# Wiggle amplitude of a line just above buckling

## Statement

A linearly elastic line of length $L$ has axial stiffness $C$, lateral bending stiffness $B$ and mismatch strain $e$, positive in compression. Its ends are pinned a fixed distance apart. Its centreline moves in one plane by $w(x)$, with small slope. A foundation exerts a lateral force $-kw$ per unit length and no axial force. Define

$$q_n=\frac{n\pi}{L},\qquad e_n=\frac{Bq_n^2+k/q_n^2}{C},\qquad n=1,2,\dots$$

Let the smallest $e_n$, called $e_c$, belong to a single $n$, and put $\lambda=2L/n$. The state of lowest energy is straight for $e\le e_c$. For $e>e_c$ it is $w=\pm A\sin(2\pi x/\lambda)$, with amplitude and rms placement error

$$A=\frac{\lambda}{\pi}\sqrt{e-e_c},\qquad \sigma=\frac{A}{\sqrt2}.\tag{1}$$

For a long line, $\lambda$ and $e_c$ tend to

$$\lambda_\infty=2\pi\left(\frac Bk\right)^{1/4},\qquad e_\infty=\frac{2\sqrt{Bk}}{C}.\tag{2}$$

## One-mode model

With axial displacement $u$, the elastic strain to second order in slope is $u'+w'^2/2-e$. Axial equilibrium makes it uniform. Since $u$ vanishes at both ends, it equals $s-e$, where $s=\langle w'^2\rangle/2$ and brackets denote averages over the length. The energy per unit length is

$$U=\frac C2(e-s)^2+\frac B2\langle w''^2\rangle+\frac k2\langle w^2\rangle.$$

Keep one mode, $w=A\sin q_nx$. Squared sines and cosines average to $1/2$, so $s=q_n^2A^2/4$ and

$$U=\frac C2(e-s)^2+Ce_ns.$$

This parabola on $s\ge0$ has its minimum at $s=0$ for $e\le e_n$, and at $s=e-e_n$ otherwise. In the second case $A=(2/q_n)\sqrt{e-e_n}$ and $\sigma^2=\langle w^2\rangle=A^2/2$. Choosing the mode of lowest threshold, with $q_n=2\pi/\lambda$, gives (1). The compressive force $C(e-s)$ stays at $Ce_c$ after buckling.

## Comparison with a general shape

Expand $w=\sum_n a_n\sin q_nx$ and put $s_n=q_n^2a_n^2/4$. Orthogonality gives $s=\sum_n s_n$ and

$$U=\frac C2(e-s)^2+Ce_cs+C\sum_n(e_n-e_c)s_n.$$

The last sum is positive unless every mode but the critical one vanishes. The one-mode solution is therefore the global minimum of $U$.

The function $Bq^2+k/q^2$ is convex, with minimum $2\sqrt{Bk}$ at $q=(k/B)^{1/4}$. The spacing $\pi/L$ of the allowed wavenumbers vanishes as $L\to\infty$, which gives (2).

## Nitride cap on a polymer fin

Take a model cap of width $b$ = 20 nm, thickness $t$ = 20 nm and length 20 µm. Assume a Young's modulus $E$ = 250 GPa and an expansion coefficient $\alpha_c$ = 3.5 ppm/K. The soft fin is the foundation, with assumed $k$ = 10 kPa. Then $C=Ebt$ and $B=Etb^3/12$.

The ends move with a silicon substrate, for which $\alpha_s$ = 2.6 ppm/K (compiled value at 293 K, Kaye and Laby). Assume constant parameters and a cap that is stress-free at that temperature. Heating by $\Delta T$ gives $e=(\alpha_c-\alpha_s)\Delta T$.

Equation (2) yields $\lambda_\infty$ = 4.77 µm and $e_\infty$ = 1.155 × 10⁻⁴. Since $2L/\lambda_\infty$ = 8.38, convexity leaves the candidates $n=8$ and $n=9$. The lower threshold belongs to $n=8$, with $\lambda$ = 5 µm and $e_c$ = 1.160 × 10⁻⁴, reached at $\Delta T$ = 129 K.

The table gives the model's results from (1). Its last column uses the long-line values (2) in place of $\lambda$ and $e_c$.

| $\Delta T$ (K) | $e$ | $A$ (nm) | $\sigma$ (nm) | Long-line $A$ (nm) |
|---|---|---|---|---|
| 140 | 1.26 × 10⁻⁴ | 5.04 | 3.57 | 4.93 |
| 160 | 1.44 × 10⁻⁴ | 8.43 | 5.96 | 8.12 |
| 200 | 1.80 × 10⁻⁴ | 12.7 | 9.01 | 12.2 |

The peak slope, $2\pi A/\lambda=2\sqrt{e-e_c}$, is 0.0160 in the last row.

The amplitude (1) of the 20 µm cap is compared with its long-line estimate on logarithmic axes, against the heating above the $n=8$ threshold $\Delta T_c$ = 129 K, so that the square-root law is a straight line of slope 1/2. Close to onset the estimate is too large, because its own threshold lies 0.55 K lower. The curves cross 5.7 K above $\Delta T_c$, and beyond that the estimate is slightly too small, its ratio to (1) tending to $\lambda_\infty/\lambda$ = 0.955.

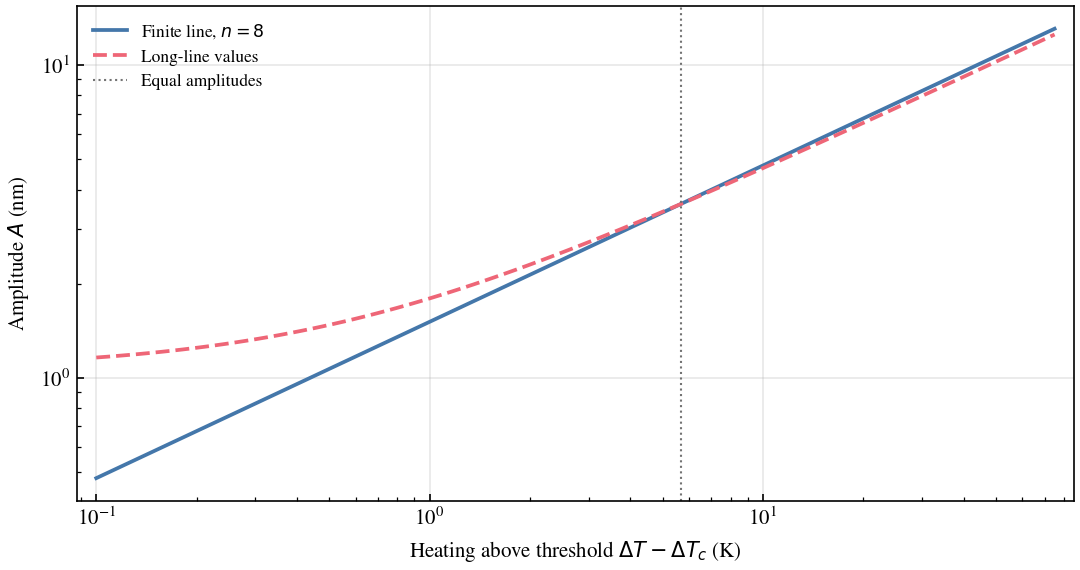

